\section*{Turn-off rate of a microplasma}

\subsection*{1. Premises and conventions}

A microplasma is a small channel of a reverse-biased p-n junction in which avalanche multiplication is self-sustaining. Its current stops when the number of carriers happens to fall to zero. The aim is the mean time until this happens, as a function of voltage and of current.

Reverse voltages and currents are counted positive, and $q>0$ is the elementary charge. The premises are:

\begin{itemize}
\item[(P1)] Electrons and holes have the same ionisation coefficient $\alpha$. Ionisation events are independent of each other.
\item[(P2)] Time is divided into generations of one transit time $t$. The $n$ pairs of one generation leave the channel and are replaced by the pairs they created.
\item[(P3)] The terminal voltage $V$ is constant. A resistance $R$ in series with the avalanche region lowers the junction voltage to $V_j=V-RI$, without delay on the time scale over which $n$ evolves.
\item[(P4)] While the channel is on, no carriers enter it except by ionisation. The state $n=0$ is therefore absorbing.
\item[(P5)] $V$ exceeds the breakdown voltage $V_B$ by $U=V-V_B>0$, with $U\ll V_B$.
\end{itemize}

\subsection*{2. Offspring of one pair}

Let the avalanche region have width $w$. A pair is born at some depth. Its electron crosses the part of the region on one side and its hole the part on the other side, so together they cover the full width once. Two consequences follow.

First, the charge induced in the external circuit by one pair is $q$. With $n$ pairs per generation the current is
\begin{equation}
I(n)=\frac{qn}{t}. \label{eq:current}
\end{equation}

Second, the mean number of new pairs is $S=\int_0^w\alpha\,dz$, wherever the parent was born. Independent events make this number Poisson distributed, with variance $S$. Breakdown is the condition $S(V_B)=1$. To first order in the excess voltage,
\begin{equation}
S(V_j)=1+a\,\frac{V_j-V_B}{V_B},\qquad
a=\left.\frac{d\ln S}{d\ln V_j}\right|_{V_B}. \label{eq:S}
\end{equation}

Insert $V_j=V-Rqn/t$:
\begin{equation}
S=1+\epsilon\left(1-\frac{n}{n_0}\right),\qquad
\epsilon=\frac{aU}{V_B},\qquad
n_0=\frac{Ut}{qR}. \label{eq:offspring}
\end{equation}

At $n=n_0$ each pair replaces itself on average. The current is then $I=qn_0/t=U/R$ and the junction voltage is $V_B$. Below $n_0$ the population grows on average, above $n_0$ it shrinks.

The offspring variance is written $\sigma^2$. For the Poisson law it tends to 1 as $\epsilon\to0$.

\subsection*{3. Diffusion limit}

The next generation is a sum of $n$ independent offspring numbers. The change $\Delta n$ in one transit therefore has
\begin{equation}
\langle\Delta n\rangle=\epsilon n\left(1-\frac{n}{n_0}\right),\qquad
\mathrm{Var}(\Delta n)=\sigma^2 n. \label{eq:moments}
\end{equation}

Define
\begin{equation}
x=\frac{n}{n_0},\qquad
s=\epsilon\times(\text{number of transits}),\qquad
A=\frac{\epsilon n_0}{\sigma^2}. \label{eq:scaled}
\end{equation}

One transit advances $s$ by $\epsilon$. Dividing the moments of $\Delta x=\Delta n/n_0$ by $\epsilon$ gives the drift and the variance per unit $s$:
\begin{equation}
\frac{\langle\Delta x\rangle}{\epsilon}=x(1-x),\qquad
\frac{\mathrm{Var}(\Delta x)}{\epsilon}=\frac{\sigma^2x}{\epsilon n_0}=\frac{x}{A}. \label{eq:rates}
\end{equation}

Now let $\epsilon\to0$ at fixed $A$, so that $n_0=A\sigma^2/\epsilon$ grows. The fourth central moment of $\Delta x$, divided by $\epsilon$, is of order $n_0^2/(n_0^4\epsilon)$, hence of order $\epsilon$, and vanishes. Jumps of finite size disappear, and $x(s)$ becomes a diffusion with the coefficients \eqref{eq:rates}. One parameter, $A$, is left. The results below are those of this diffusion.

\subsection*{4. Equation for the mean on-time}

Let $T(x)$ be the mean value of $s$ at extinction for a start at $x$. After a short step $ds$ the remaining mean time is $T(x+dx)$, averaged over $dx$:
\begin{equation}
T(x)=ds+\langle T(x+dx)\rangle. \label{eq:step}
\end{equation}

Expand to first order in $ds$ with \eqref{eq:rates}:
\begin{equation}
\frac{x}{2A}\,T''+x(1-x)\,T'=-1,\qquad T(0)=0. \label{eq:backward}
\end{equation}

Multiply by $2A/x$ and introduce
\begin{equation}
\varphi(x)=2A\int_0^x(1-y)\,dy=A(2x-x^2). \label{eq:phi}
\end{equation}

Since $\varphi'=2A(1-x)$, the equation becomes a total derivative:
\begin{equation}
\frac{d}{dx}\left[e^{\varphi}\,T'\right]=-\frac{2A}{x}\,e^{\varphi}. \label{eq:total}
\end{equation}

A second boundary condition is needed. Place a reflecting barrier at $x=b$, where $T'(b)=0$, and integrate from $x$ to $b$. Then let $b\to\infty$. The probability of reaching $b$ before extinction is $\int_0^xe^{-\varphi}dy\big/\int_0^be^{-\varphi}dy$. It tends to zero because $e^{-\varphi}$ grows without bound, so the barrier drops out. The integral of $e^{\varphi}/y$ converges at infinity, and
\begin{equation}
T'(x)=2A\,e^{-\varphi(x)}\int_x^\infty\frac{e^{\varphi(y)}}{y}\,dy. \label{eq:Tprime}
\end{equation}

The on-time is counted from the steady current, $x=1$. One more integration gives
\begin{equation}
T(1)=2A\int_0^1dx\int_x^\infty\frac{dy}{y}\;
e^{A[(1-x)^2-(1-y)^2]}, \label{eq:double}
\end{equation}
where $\varphi(y)-\varphi(x)=A[(1-x)^2-(1-y)^2]$ was used.

\subsection*{5. Large $A$}

In the domain of \eqref{eq:double} the exponent is largest at $x=0$, $y=1$, where it equals $A$. Near this point it reads
\begin{equation}
A-2Ax+Ax^2-A(y-1)^2. \label{eq:expand}
\end{equation}

The singularity of $1/y$ at the corner $x=y=0$ is integrable. The exponent vanishes there, so the corner contributes no factor $e^A$. To leading order, drop $Ax^2$ and set $1/y=1$. The two integrals separate:
\begin{equation}
T(1)\simeq 2A\,e^{A}\cdot\frac{1}{2A}\cdot\sqrt{\frac{\pi}{A}}
=\sqrt{\frac{\pi}{A}}\;e^{A}. \label{eq:leading}
\end{equation}

The next order has two parts. The term $Ax^2$ multiplies the $x$ integral by
\begin{equation}
1+2A\int_0^\infty Ax^2e^{-2Ax}dx=1+\frac{1}{2A}. \label{eq:corr1}
\end{equation}
With $1/y=1-(y-1)+(y-1)^2-\dots$ and $\langle(y-1)^2\rangle=1/(2A)$, the $y$ integral gains the same factor. Together they multiply \eqref{eq:leading} by $1+1/A$ up to terms of order $1/A^2$. The leading law thus requires $A\gg1$.

For a start at any other fixed $x>0$ the maximum at $x=0$, $y=1$ still lies in the domain, and the leading result is the same.

\subsection*{6. Turn-off rate}

One unit of $s$ lasts $t/\epsilon$. The mean on-time $\tau$ and the turn-off rate $r$, defined as $1/\tau$, are
\begin{equation}
\tau=\frac{t}{\epsilon}\sqrt{\frac{\pi}{A}}\;e^{A},\qquad
r=\frac{\epsilon}{t}\sqrt{\frac{A}{\pi}}\;
\exp\left(-\frac{\epsilon n_0}{\sigma^2}\right). \label{eq:rate}
\end{equation}

Both $\epsilon$ and $n_0$ are proportional to $U$. With \eqref{eq:offspring},
\begin{equation}
A=cU^2,\qquad c=\frac{at}{qRV_B\sigma^2}, \label{eq:c}
\end{equation}
\begin{equation}
\tau=\frac{tV_B}{a}\sqrt{\frac{\pi}{c}}\;
\frac{e^{c(V-V_B)^2}}{(V-V_B)^2}. \label{eq:tauV}
\end{equation}

The exponential is quadratic in the excess voltage because a higher voltage both enlarges the population and strengthens the drift that restores it. A plot of $\ln(\tau U^2)$ against $U^2$ is a straight line of slope $c$.

\subsection*{7. Latching current}

Call the microplasma latched when $\tau$ reaches a chosen waiting time $\tau_w$. Replace $U^2$ by $A/c$ in \eqref{eq:tauV}:
\begin{equation}
\tau=B\,\frac{e^{A}}{A},\qquad B=\frac{tV_B}{a}\sqrt{\pi c}. \label{eq:B}
\end{equation}

The condition $\tau=\tau_w$ becomes
\begin{equation}
A_L-\ln A_L=\ln\frac{\tau_w}{B}. \label{eq:latch}
\end{equation}

The left side rises from 1 without bound for $A_L>1$. If $\tau_w>eB$, there is one root in this range. From $I=U/R$ the latching current is
\begin{equation}
I_L=\frac1R\sqrt{\frac{A_L}{c}}
=\sqrt{\frac{qV_B\sigma^2A_L}{atR}}. \label{eq:IL}
\end{equation}

Since $A\propto I^2$, equation \eqref{eq:B} also gives the sensitivity
\begin{equation}
\frac{d\ln\tau}{d\ln I}=2(A-1). \label{eq:sens}
\end{equation}

\subsection*{8. Illustration: a GaP light-emitting microplasma}

Consider a model channel in GaP with these assumed parameters: width $w=$ 300 nm, carrier velocity 100 nm/ps, breakdown voltage $V_B=$ 20 V, series resistance $R=$ 10 k$\Omega$, exponent $a=$ 5, and channel diameter 500 nm. Poisson offspring give $\sigma^2=1$. The excess voltage is set to $U=$ 0.2 V.

\textbf{Population.} The transit time is $t=w/v=$ 3.00 ps. The steady current is $U/R=$ 0.0200 mA, which corresponds to $n_0=$ 374 pairs per transit. The excess offspring number is $\epsilon=$ 0.050.

\textbf{Feedback delay.} The compiled static dielectric constant of GaP is 11.1 (Ioffe Institute, 300 K). Treating the channel as a parallel-plate capacitor $C$ gives $RC=$ 0.64 ps. The population evolves over $t/\epsilon=$ 60 ps. The delay is the much shorter time, as (P3) requires.

\textbf{On-time.} Equation \eqref{eq:c} gives $c=$ 468 V$^{-2}$ and $A=$ 18.7. The leading law \eqref{eq:rate} then yields
$\tau=$ 3.3 ms, or a turn-off rate of 300 s$^{-1}$. The double integral \eqref{eq:double}, evaluated numerically, gives 3.5 ms. If the light output is taken proportional to the current, $\tau$ is also the mean duration of a light pulse.

\textbf{Latching.} For a chosen waiting time $\tau_w=$ 1 s, equation \eqref{eq:latch} has the root $A_L=$ 24.7. The latching current of this model channel is
$I_L=$ 0.0230 mA. By \eqref{eq:sens}, the mean on-time there varies locally as the power 47 of the current.

The steady current $I=U/R$ is varied through the excess voltage in the plot of the leading law \eqref{eq:B} for $\tau$, with $R=$ 10 k$\Omega$, $V_B=$ 20 V, $a=$ 5, $t=$ 3.00 ps and $\sigma^2=1$ held fixed. Over this narrow range of current the mean on-time climbs from microseconds to more than a minute. It crosses the chosen waiting time $\tau_w=$ 1 s at the latching current $I_L=$ 0.0230 mA.

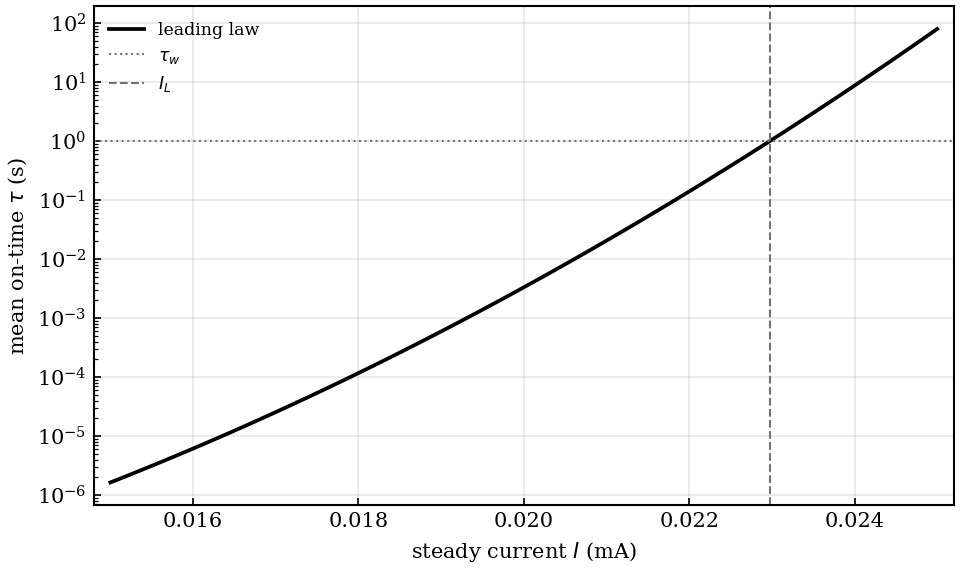

